# Silicon in nickel with fast vacancy re-association

## Problem

I treat dilute Si in an fcc Ni contact film as a five-frequency model. A vacancy next to the Si atom exchanges with it at rate $w_2$, moves to another neighbour site of the Si at $w_1$, and leaves the first shell at $w_3$. It re-enters that shell at $w_4$; every other jump has rate $w_0$. All data are assumed model parameters at one fixed temperature:

| Quantity | Assumed value |
|---|---|
| $w_0$ | 10⁹ s⁻¹ |
| $w_1$ | 1.5 × 10⁹ s⁻¹ |
| $w_2$ | 5 × 10⁹ s⁻¹ |
| $w_3$ | 1.6 × 10⁹ s⁻¹ |
| $w_4$ | 4 × 10⁹ s⁻¹ |
| cubic lattice parameter $a$ | 0.35 nm |
| vacancy site fraction far from Si, $c_v$ | 10⁻⁶ |

Find the escape factor $F$, the solute correlation factor $f_2$ and the solute diffusion coefficient $D_2$.

## Solution

**Correlation factor.** I put the Si at the origin and measure sites in units of $a/2$. With the vacancy at first-shell site $\mathbf n$, symmetry makes the expected next Si displacement $t\mathbf n$. For $\mathbf n=(1,1,0)$, the four $w_1$ destinations sum to $2\mathbf n$. Seven sites are reached by $w_3$; I define $F$ by letting their summed expected displacement be $7(1-F)\,t\mathbf n$. Conditioning on the next vacancy jump gives

$$(w_2+4w_1+7w_3)\,t=w_2+2w_1t+7(1-F)w_3t .$$

After a Si jump along $\mathbf n$ the vacancy sits at $-\mathbf n$, so $\langle\cos\theta\rangle=-t$. From $f_2=(1+\langle\cos\theta\rangle)/(1-\langle\cos\theta\rangle)$,

$$f_2=\frac{2w_1+7Fw_3}{2w_1+2w_2+7Fw_3}.$$

**Return problem.** Let $v(\mathbf r)$ be the expected $x$ coordinate of the first-shell site at which a vacancy starting at $\mathbf r$ returns, counting zero if it never does. It is odd in the $x$ coordinate. Shells 2 to 4 therefore hold four unknowns, $v_a$ to $v_d$. For each I list the number $Z$ of first-shell neighbours, the sum $S$ of their $x$ coordinates, and the multiplicity $p$ among the seven destinations. The last two columns are Fourier factors, with $c_i=\cos k_i$ and $C_i=\cos 2k_i$.

| Orbit | Site | $Z$ | $S$ | $p$ | $s$ | $m$ |
|---|---|---|---|---|---|---|
| 1 | (1,1,0) | – | – | – | $\sin k_x$ | $2(c_y+c_z)$ |
| a | (2,0,0) | 4 | 4 | 1 | $\sin 2k_x$ | $1$ |
| b | (2,1,1) | 2 | 2 | 2 | $\sin 2k_x$ | $4c_yc_z$ |
| c | (1,2,1) | 2 | 1 | 2 | $\sin k_x$ | $4(C_yc_z+c_yC_z)$ |
| d | (2,2,0) | 1 | 1 | 1 | $\sin 2k_x$ | $2(C_y+C_z)$ |

The seventh destination, (0,2,0), contributes zero. Hence $7(1-F)=v_a+2v_b+2v_c+v_d$.

To eliminate the farther sites, I use the uniform lattice. Odd unit sources on orbit $B$ produce on orbit $A$ the response

$$g_{AB}=\frac{2}{m_A(0)\,\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi\frac{s_As_Bm_Am_B\;dk_x\,dk_y\,dk_z}{12-4(c_xc_y+c_yc_z+c_zc_x)} .$$

Let $K$ be the block of $g^{-1}$ on orbits a to d. At $w_4=w_0$ the balance is $Kv=S$. Changing $w_4$ rescales only the return terms, so with $x=w_4/w_0$ and $Z$ as a diagonal matrix,

$$[K+(x-1)Z]\,v=xS,\qquad 7(1-F)=x\,p^{T}[K+(x-1)Z]^{-1}S .$$

Cofactor expansion makes this a quartic over a quartic. Manning's rounded coefficients give

$$7(1-F)=\frac{10x^4+180.5x^3+927x^2+1341x}{2x^4+40.2x^3+254x^2+597x+436} .$$

I checked this against the matrix solution:

| $x$ | $7F$, matrix | $7F$, rounded formula |
|---|---|---|
| 1 | 5.151 | 5.150 |
| 4 | 3.560 | 3.560 |

**Limits.** At $x=0$ no return is possible, so $v=0$ and $F=1$. As $x\to\infty$, $Zv=S$ gives $v=(1,1,1/2,1)$, hence $7(1-F)=5$ and $F=2/7$.

**Numbers.** Here $x=w_4/w_0=$ 4.00, which gives $F=$ 0.509 and $7F=$ 3.56. Then

- $2w_1+7Fw_3=$ 8.70 × 10⁹ s⁻¹
- $2w_2=$ 1.00 × 10¹⁰ s⁻¹
- $f_2=$ 0.465

Using $F(1)$ instead, with the other rates unchanged, would give $f_2=$ 0.529, too high by 14 percent. The enhanced $w_4$ makes returns more effective at undoing Si jumps.

The escape factor $F$ falls from near 1 towards its limit 2/7 as $x=w_4/w_0$ grows, and $f_2$ falls with it over a narrower range. Both curves use the rounded formula, with $w_0=$ 10⁹ s⁻¹, $w_1=$ 1.5 × 10⁹ s⁻¹, $w_2=$ 5 × 10⁹ s⁻¹ and $w_3=$ 1.6 × 10⁹ s⁻¹ held fixed while $w_4$ varies. The vertical line marks the ratio of this model, $x=$ 4.00.

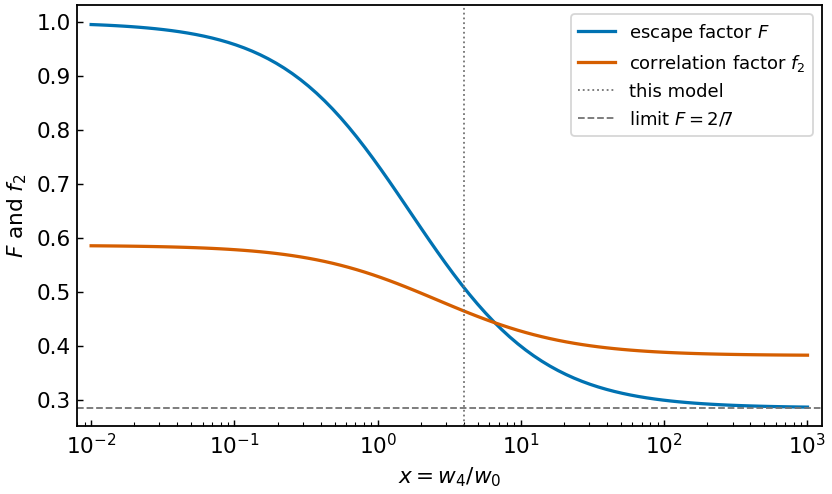

For diffusion, detailed balance makes the vacancy occupancy of one site beside the Si $c_vw_4/w_3$, for small occupancy. The Si jump rate is $\Gamma=12w_2c_vw_4/w_3$ and the squared jump length is $a^2/2$. Therefore

$$D_2=\frac{1}{6}\,\frac{a^2}{2}\,\Gamma f_2=a^2c_v\frac{w_4}{w_3}w_2f_2 .$$

**Result for the model:** $F=$ 0.509, $f_2=$ 0.465 and $D_2=$ 7.12 × 10⁻¹⁶ m² s⁻¹.